\section{Gap-offset resolution limit of the linear transfer-length method}

The linear transfer-length method obtains the specific contact resistivity $\rho_c$ of an interface from the resistances of contact pairs with different gaps. It fits a straight line to resistance against nominal gap and converts the slope and the intercept into $\rho_c$. We derive the error that arises when all true gaps differ from their nominal values by the same length, and from it the least $\rho_c$ that can be extracted within a prescribed relative error.

\subsection{Premises and conventions}

The test structure consists of pairs of identical contacts on a conducting semiconductor layer. The gap of a pair is the distance between its two facing edges, called the inner edges. The derivation rests on five premises.

\begin{enumerate}
\item The layer is a strip of known width $W$ on an insulating base. It is treated as a sheet, with no variation of potential across its thickness. Its sheet resistance $R_{sh}$ is uniform and is the same under the contacts as in the gaps.

\item Each contact covers the full width of the strip, has length $L$ along it, and is an equipotential. All current between contact and sheet passes through the bottom face of the contact. The current density there is the local potential difference divided by a constant $\rho_c>0$, which is the same for all contacts.

\item A steady current $I_0$ is driven from one contact of a pair to the other, and no current flows in the sheet beyond the outer edges of the pair. The recorded resistance is the potential difference between the two contacts divided by $I_0$. It contains no lead resistance and no noise.

\item There are $N\ge 2$ pairs, with nominal gaps $d_1,\dots,d_N$ that are not all equal. The true gap of pair $i$ is $d_i+\delta_d>0$, with one offset $\delta_d$ for all pairs. The analysis uses the nominal gaps.

\item The contacts are long: the limit $L/L_T\to\infty$ is taken, where $L_T$ is the transfer length defined in Eq.~\eqref{eq:LT}. The correction for finite $L$ is derived separately.
\end{enumerate}

A positive $\delta_d$ means that the true gaps are wider than nominal, and a negative $\delta_d$ that they are narrower. A hat marks an extracted quantity, and the same symbol without a hat denotes the true one. The sheet resistance has the unit of a resistance, and $\rho_c$ that of a resistance times an area.

\subsection{Resistance of a contact pair}

Consider the contact that collects the current. Let $x$ run along the strip from its inner edge, $x=0$, to its outer edge, $x=L$. By premises 1 and 2 nothing varies across the width. Let $I(x)$ be the current in the sheet in the direction of increasing $x$, and let $V(x)$ be the potential of the sheet relative to the contact.

An element of the sheet of length $dx$ has resistance $R_{sh}\,dx/W$, so Ohm's law gives
\begin{equation}
\frac{dV}{dx}=-\frac{R_{sh}}{W}\,I .
\label{eq:ohm}
\end{equation}
The same element touches the contact over the area $W\,dx$ and loses to it the current $(V/\rho_c)\,W\,dx$. Conservation of charge in the steady state therefore requires
\begin{equation}
\frac{dI}{dx}=-\frac{W}{\rho_c}\,V .
\label{eq:charge}
\end{equation}
Differentiating Eq.~\eqref{eq:charge} and inserting Eq.~\eqref{eq:ohm} eliminates the potential:
\begin{equation}
\frac{d^2I}{dx^2}=\frac{I}{L_T^2},
\qquad
L_T=\sqrt{\frac{\rho_c}{R_{sh}}} .
\label{eq:LT}
\end{equation}

By premise 3 the whole current arrives at the inner edge and none passes the outer edge, so $I(0)=I_0$ and $I(L)=0$. The general solution of Eq.~\eqref{eq:LT} is a linear combination of $\sinh[(L-x)/L_T]$ and $\cosh[(L-x)/L_T]$. The condition at $x=L$ removes the hyperbolic cosine, and the condition at $x=0$ fixes the remaining coefficient:
\begin{equation}
I(x)=I_0\,\frac{\sinh[(L-x)/L_T]}{\sinh(L/L_T)} .
\label{eq:current}
\end{equation}
The potential follows from Eq.~\eqref{eq:charge}. With $\rho_c/L_T=R_{sh}L_T$ it is
\begin{equation}
V(x)=-\frac{\rho_c}{W}\frac{dI}{dx}
=\frac{R_{sh}L_T I_0}{W}\,\frac{\cosh[(L-x)/L_T]}{\sinh(L/L_T)} .
\label{eq:potential}
\end{equation}
We define the contact resistance $R_c$ as the potential difference between the sheet at the inner edge and the contact, divided by the current:
\begin{equation}
R_c=\frac{V(0)}{I_0}=\frac{R_{sh}L_T}{W}\coth\frac{L}{L_T} .
\label{eq:Rc}
\end{equation}

The contact that injects the current is the mirror image of this one, with the signs of $I$ and $V$ reversed. Equations~\eqref{eq:ohm} and \eqref{eq:charge} are unchanged by that reversal, so it has the same resistance $R_c$. Between the inner edges the sheet carries the constant current $I_0$, and Eq.~\eqref{eq:ohm} gives a resistance of $R_{sh}/W$ times the true gap. The three potential drops add, so pair $i$ has the resistance
\begin{equation}
R_i=\frac{R_{sh}}{W}\left(d_i+\delta_d+2L_T\coth\frac{L}{L_T}\right).
\label{eq:pairfinite}
\end{equation}
Under premise 5 the hyperbolic cotangent tends to 1, and
\begin{equation}
R_i=\frac{R_{sh}}{W}\,\bigl(d_i+\delta_d+2L_T\bigr).
\label{eq:pair}
\end{equation}
Each long contact thus adds the resistance of a length $L_T$ of the strip.

\subsection{The extraction and its error}

The method fits the line $a+bd$ to the points $(d_i,R_i)$ by minimizing $\sum_i(R_i-a-bd_i)^2$. Setting the derivatives with respect to $a$ and $b$ to zero gives
\begin{equation}
\sum_i(R_i-a-bd_i)=0,
\qquad
\sum_i d_i\,(R_i-a-bd_i)=0 .
\label{eq:normal}
\end{equation}
Let $\bar d$ and $\bar R$ be the means over the $N$ pairs. The first condition expresses $a$ through $b$, and inserting it in the second yields
\begin{equation}
b=\frac{\sum_i(d_i-\bar d)(R_i-\bar R)}{\sum_i(d_i-\bar d)^2},
\qquad
a=\bar R-b\,\bar d .
\label{eq:fit}
\end{equation}
The denominator is positive because the nominal gaps are not all equal.

The analysis interprets this line as Eq.~\eqref{eq:pair} with no offset, that is, it reads the slope as $R_{sh}/W$ and the intercept as $2R_{sh}L_T/W$. The extracted quantities are accordingly defined by
\begin{equation}
\hat R_{sh}=Wb,
\qquad
\hat L_T=\frac{a}{2b},
\qquad
\hat\rho_c=\hat R_{sh}\hat L_T^2=\frac{Wa^2}{4b} .
\label{eq:estimators}
\end{equation}

Now insert the resistances \eqref{eq:pair}, which contain the offset. The term $\delta_d+2L_T$ is common to all pairs and cancels from the differences, leaving $R_i-\bar R=(R_{sh}/W)(d_i-\bar d)$. Equation~\eqref{eq:fit} then gives
\begin{equation}
b=\frac{R_{sh}}{W},
\qquad
a=\frac{R_{sh}}{W}\,(2L_T+\delta_d),
\label{eq:ab}
\end{equation}
and Eq.~\eqref{eq:estimators} becomes
\begin{equation}
\hat R_{sh}=R_{sh},
\qquad
\hat L_T=L_T+\frac{\delta_d}{2},
\qquad
\hat\rho_c=R_{sh}\left(L_T+\frac{\delta_d}{2}\right)^2 .
\label{eq:extracted}
\end{equation}
The sheet resistance is recovered without error, while half of the offset is assigned to the transfer length of each contact. Dividing $\hat\rho_c$ by $\rho_c=R_{sh}L_T^2$ and expanding the square gives the relative error
\begin{equation}
\boxed{\;\eta\equiv\frac{\hat\rho_c-\rho_c}{\rho_c}
=\frac{\delta_d}{L_T}+\left(\frac{\delta_d}{2L_T}\right)^2 .\;}
\label{eq:eta}
\end{equation}
No expansion in $\delta_d/L_T$ has been made, so Eq.~\eqref{eq:eta} holds for any offset allowed by premise 4.

The residuals of the fit give no sign of this error. With the coefficients \eqref{eq:ab}, every residual $R_i-a-bd_i$ is zero, whatever the offset. Moreover, the substitution
\begin{equation}
L_T\to L_T+\frac{s}{2},
\qquad
\delta_d\to\delta_d-s
\label{eq:degeneracy}
\end{equation}
at fixed $R_{sh}$ leaves every resistance \eqref{eq:pair} unchanged, for any length $s$ that keeps the transfer length and the true gaps positive. Structures with different $\rho_c$ therefore produce identical data. Under premises 1 to 5, neither additional gaps nor another way of fitting these resistances can separate $\rho_c$ from $\delta_d$.

\subsection{Dependence on the sign of the offset}

For $\delta_d\ne0$ introduce a dimensionless offset $u$ and a resistivity scale $\rho_0$:
\begin{equation}
u=\frac{\delta_d}{2L_T},
\qquad
\rho_0=\frac{R_{sh}\delta_d^2}{4},
\qquad
|u|=\sqrt{\frac{\rho_0}{\rho_c}} .
\label{eq:u}
\end{equation}
In these terms Eqs.~\eqref{eq:extracted} and \eqref{eq:eta} read
\begin{equation}
\hat L_T=(1+u)L_T,
\qquad
\eta=(1+u)^2-1,
\qquad
\hat\rho_c=\left(\sqrt{\rho_c}\pm\sqrt{\rho_0}\right)^2 .
\label{eq:etau}
\end{equation}
Here and below the upper sign belongs to $\delta_d>0$ and the lower sign to $\delta_d<0$.

For widened gaps, $u>0$, the error is positive and increases as $\rho_c$ decreases. The extracted value exceeds $\rho_0$ for every $\rho_c>0$ and tends to $\rho_0$ as $\rho_c\to0$. An interface of vanishing resistivity is thus assigned the resistivity $\rho_0$, which is set by the sheet and the offset.

For narrowed gaps there are two ranges. If $\rho_c>\rho_0$, then $-1<u<0$, the intercept is positive, and $-1<\eta<0$: the method underestimates $\rho_c$. At $\rho_c=\rho_0$ the intercept and $\hat\rho_c$ both vanish. If $\rho_c<\rho_0$, then $u<-1$ and the intercept is negative, although the square in Eq.~\eqref{eq:estimators} still returns a positive $\hat\rho_c$. In this range $\eta$ passes through zero at $u=-2$, where $\rho_c=\rho_0/4$ and $\hat L_T=-L_T$. A negative transfer length contradicts the definition \eqref{eq:LT} on which the extraction is based, so we exclude this range from the valid extractions.

\subsection{The least resolvable resistivity}

Fix a tolerated relative error $\epsilon$ with $0<\epsilon<1$. We call $\rho_c$ \emph{resolvable} if the intercept is positive and $|\eta|\le\epsilon$. By Eq.~\eqref{eq:etau} these conditions are $1+u>0$ and $1-\epsilon\le(1+u)^2\le1+\epsilon$. Since $1+u$ is positive, taking square roots preserves the inequalities, and the two conditions together are equivalent to
\begin{equation}
-\left(1-\sqrt{1-\epsilon}\right)\le\frac{\delta_d}{2L_T}\le\sqrt{1+\epsilon}-1 .
\label{eq:window}
\end{equation}

A positive offset satisfies the left inequality and is restricted by the right one. A negative offset satisfies the right inequality and is restricted by the left one. The identity $(\sqrt{1\pm\epsilon}-1)(\sqrt{1\pm\epsilon}+1)=\pm\epsilon$ puts both restrictions in one form:
\begin{equation}
\frac{|\delta_d|}{2L_T}\le\frac{\epsilon}{1+\sqrt{1\pm\epsilon}},
\qquad\text{that is,}\qquad
L_T\ge\frac{|\delta_d|}{\epsilon}\,\frac{1+\sqrt{1\pm\epsilon}}{2} .
\label{eq:LTmin}
\end{equation}
Squaring the last inequality and multiplying by $R_{sh}$ shows that $\rho_c$ is resolvable if and only if $\rho_c\ge\rho_{\min}^{\pm}$, where
\begin{equation}
\rho_{\min}^{\pm}=R_{sh}\left(\frac{\delta_d}{\epsilon}\right)^2 f_\pm(\epsilon),
\qquad
f_\pm(\epsilon)=\left(\frac{1+\sqrt{1\pm\epsilon}}{2}\right)^2 .
\label{eq:rhomin}
\end{equation}

To obtain the form for small tolerance, multiply out the square and use the binomial series $\sqrt{1\pm\epsilon}=1\pm\epsilon/2-\epsilon^2/8+O(\epsilon^3)$:
\begin{equation}
f_\pm=\frac{2\pm\epsilon+2\sqrt{1\pm\epsilon}}{4}
=1\pm\frac{\epsilon}{2}-\frac{\epsilon^2}{16}+O(\epsilon^3).
\label{eq:series}
\end{equation}
Both factors tend to 1 as $\epsilon\to0$. To leading order in $\epsilon$ the least resolvable resistivity is therefore independent of the sign of the offset:
\begin{equation}
\boxed{\;\rho_{\min}\simeq R_{sh}\left(\frac{\delta_d}{\epsilon}\right)^2 .\;}
\label{eq:limit}
\end{equation}
The same expression results from keeping the first term of Eq.~\eqref{eq:eta} and setting $|\delta_d|/L_T=\epsilon$.

The accuracy of Eq.~\eqref{eq:limit} can be bounded over the whole range $0<\epsilon<1$. In that range $1<\sqrt{1+\epsilon}<1+\epsilon/2$ and $1-\epsilon<\sqrt{1-\epsilon}<1$. Inserting these bounds in $f_\pm$ gives
\begin{equation}
1-\frac{3\epsilon}{4}<f_-<1<f_+<1+\frac{\epsilon}{2} .
\label{eq:bounds}
\end{equation}
Equation~\eqref{eq:limit} thus lies above the limit for narrowed gaps and below the limit for widened gaps.

The limit \eqref{eq:rhomin} contains neither the strip width nor the number or size of the nominal gaps. It is proportional to $R_{sh}$ and to $\delta_d^2$, so halving the offset lowers it by a factor of 4. In terms of the scale \eqref{eq:u}, Eq.~\eqref{eq:limit} is $4\rho_0/\epsilon^2$, so for small $\epsilon$ the tolerance is exceeded at resistivities far above $\rho_0$.

Suppose next that the offset is known to satisfy $|\delta_d|\le\Delta$ but is otherwise unknown. Both limits increase with $|\delta_d|$, and $f_+>f_-$, so the most restrictive case is $\delta_d=+\Delta$. A resistivity is then resolvable for all admissible offsets if and only if
\begin{equation}
\rho_c\ge R_{sh}\left(\frac{\Delta}{\epsilon}\right)^2 f_+(\epsilon),
\qquad\text{that is,}\qquad
\Delta\le2L_T\left(\sqrt{1+\epsilon}-1\right).
\label{eq:unknown}
\end{equation}
If an independent estimate of the offset is added to all nominal gaps before the fit, premise 4 holds again with $\delta_d$ replaced by the true offset minus the estimate. Equation~\eqref{eq:unknown} then applies with $\Delta$ equal to the bound on the error of that estimate.

\subsection{Correction for finite contact length}

Without premise 5 the resistances are given by Eq.~\eqref{eq:pairfinite}. They still lie on a line of slope $R_{sh}/W$, because the contact term is the same for all pairs. Write
\begin{equation}
\coth\frac{L}{L_T}=1+\kappa,
\qquad
\kappa=\frac{2}{e^{2L/L_T}-1} .
\label{eq:kappa}
\end{equation}
The steps that led to Eq.~\eqref{eq:extracted} now give $\hat L_T=(1+\kappa+u)L_T$. The relative error $\eta_L$ for contacts of length $L$ therefore differs from Eq.~\eqref{eq:eta} by
\begin{equation}
\eta_L-\eta=(1+\kappa+u)^2-(1+u)^2=\kappa\,(2+2u+\kappa).
\label{eq:finite}
\end{equation}
For $-1<u<0$ this difference is positive and smaller than $\kappa(2+\kappa)$. At fixed $L$ and $R_{sh}$ the quantity $\kappa$ increases with $\rho_c$, so this bound, evaluated at the largest resistivity of a set, covers the whole set.

\subsection{Illustration: NiGe on $p^+$ Ge with lateral germanide growth}

Consider a model of NiGe contacts on a $p^+$ Ge layer. We assume that the germanide grows laterally by the same distance $g$ beyond each drawn contact edge, and that the enlarged contacts obey premises 1 to 3. In particular, the grown part has the same $\rho_c$ and the same sheet resistance beneath it as the rest of the contact. Each gap loses $g$ at both ends and each contact of drawn length $L_0$ gains $g$ at both ends, so
\begin{equation}
\delta_d=-2g,
\qquad
L=L_0+2g .
\label{eq:growth}
\end{equation}
The lower signs apply, and Eqs.~\eqref{eq:extracted}, \eqref{eq:eta} and \eqref{eq:rhomin} become
\begin{equation}
\hat L_T=L_T-g,
\qquad
\eta=-\frac{2g}{L_T}+\left(\frac{g}{L_T}\right)^2,
\qquad
\rho_{\min}^{-}=R_{sh}\left(\frac{2g}{\epsilon}\right)^2f_-(\epsilon).
\label{eq:germanide}
\end{equation}

Resistivities are quoted in $\Omega\,\mu\mathrm{m}^2$, where $1\,\Omega\,\mu\mathrm{m}^2=10^{-8}\,\Omega\,\mathrm{cm}^2$. We take the assumed parameters $R_{sh}=100\,\Omega$, $\rho_c=0.5\,\Omega\,\mu\mathrm{m}^2$ and $g=10\,\mathrm{nm}$; the numbers that follow belong to this model and are not measured properties of NiGe on Ge. The layout has $W=10\,\mu\mathrm{m}$, $L_0=2\,\mu\mathrm{m}$ and nominal gaps of $0.5$, $1$, $2$ and $4\,\mu\mathrm{m}$. The tolerated error is $\epsilon=0.1$.

The transfer length is $L_T=70.7\,\mathrm{nm}$ and the offset is $\delta_d=-20\,\mathrm{nm}$. Equation~\eqref{eq:pairfinite} gives the four resistances $6.214$, $11.214$, $21.214$ and $41.214\,\Omega$. The fit \eqref{eq:fit} against the nominal gaps has slope $b=10\,\Omega/\mu\mathrm{m}$ and intercept $a=1.214\,\Omega$, whereas the two contacts together have the resistance $2R_c=1.414\,\Omega$. From Eq.~\eqref{eq:estimators},
\begin{equation}
\hat L_T=60.7\,\mathrm{nm},
\qquad
\hat\rho_c=0.369\,\Omega\,\mu\mathrm{m}^2 .
\label{eq:numfit}
\end{equation}
The relative error is $-26.3\,\%$. In Eq.~\eqref{eq:germanide} it is the sum of the linear term, $-28.3\,\%$, and the quadratic term, $2.0\,\%$.

The leading-order limit \eqref{eq:limit} is $4\,\Omega\,\mu\mathrm{m}^2$. Multiplying it by $f_-=0.949$ gives the least resolvable resistivity of the model structure,
\begin{equation}
\rho_{\min}^{-}=3.80\,\Omega\,\mu\mathrm{m}^2 ,
\label{eq:numlimit}
\end{equation}
which is $7.6$ times the assumed $\rho_c$. The intercept does not vanish until $\rho_c$ falls to $\rho_0=R_{sh}g^2=0.010\,\Omega\,\mu\mathrm{m}^2$. The assumed contact lies between $\rho_0$ and $\rho_{\min}^{-}$, so it yields a straight line with a positive intercept and yet violates the tolerance.

The relative error $\eta$ of Eq.~\eqref{eq:eta} is plotted against $\rho_c$ at $R_{sh}=100\,\Omega$, for the narrowed gaps of the model, $\delta_d=-20\,\mathrm{nm}$, and for gaps widened by the same length. As $\rho_c$ decreases, the curves leave the tolerance band $\pm\epsilon$ on opposite sides but at nearly the same resistivity, $\rho_{\min}^{-}=3.80\,\Omega\,\mu\mathrm{m}^2$ and $\rho_{\min}^{+}=4.20\,\Omega\,\mu\mathrm{m}^2$. At lower resistivities the quadratic term makes the overestimate for widened gaps visibly larger than the underestimate for narrowed gaps.

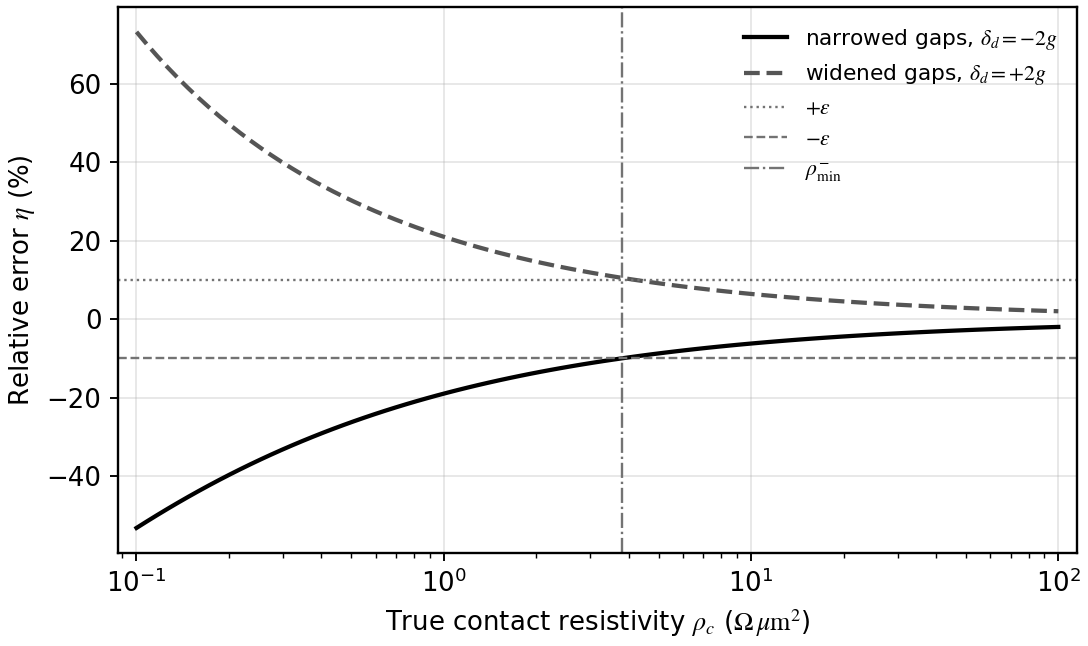

The table evaluates Eq.~\eqref{eq:germanide} at the same $R_{sh}$ and $g$ for this contact, for three further assumed resistivities, and, in the fourth row, at the limit \eqref{eq:numlimit}.

\begin{center}
\begin{tabular}{cccc}
\hline
$\rho_c$ ($\Omega\,\mu\mathrm{m}^2$) & $L_T$ (nm) & $\hat\rho_c$ ($\Omega\,\mu\mathrm{m}^2$) & $\eta$ (\%) \\
\hline
$0.1$ & $31.6$ & $0.0468$ & $-53.2$ \\
$0.5$ & $70.7$ & $0.369$ & $-26.3$ \\
$2$ & $141$ & $1.73$ & $-13.6$ \\
$3.80$ & $195$ & $3.42$ & $-10.0$ \\
$10$ & $316$ & $9.38$ & $-6.2$ \\
\hline
\end{tabular}
\end{center}

All rows have $-1<u<0$, so the bound that follows Eq.~\eqref{eq:finite} applies. Evaluated for the last row, it limits the effect of the finite contact length on any entry for $\eta$ to about $0.0011$ percentage points.

For the contact with $\rho_c=0.5\,\Omega\,\mu\mathrm{m}^2$ to be resolvable with the nominal gaps, Eq.~\eqref{eq:window} requires the lateral growth to satisfy $g\le L_T(1-\sqrt{1-\epsilon})=3.63\,\mathrm{nm}$. If the growth remains $10\,\mathrm{nm}$ and the gaps are corrected with an independent estimate of it, Eq.~\eqref{eq:unknown} requires the corrected gaps to be accurate to $\pm6.90\,\mathrm{nm}$, and hence $g$ to be known to $\pm3.45\,\mathrm{nm}$.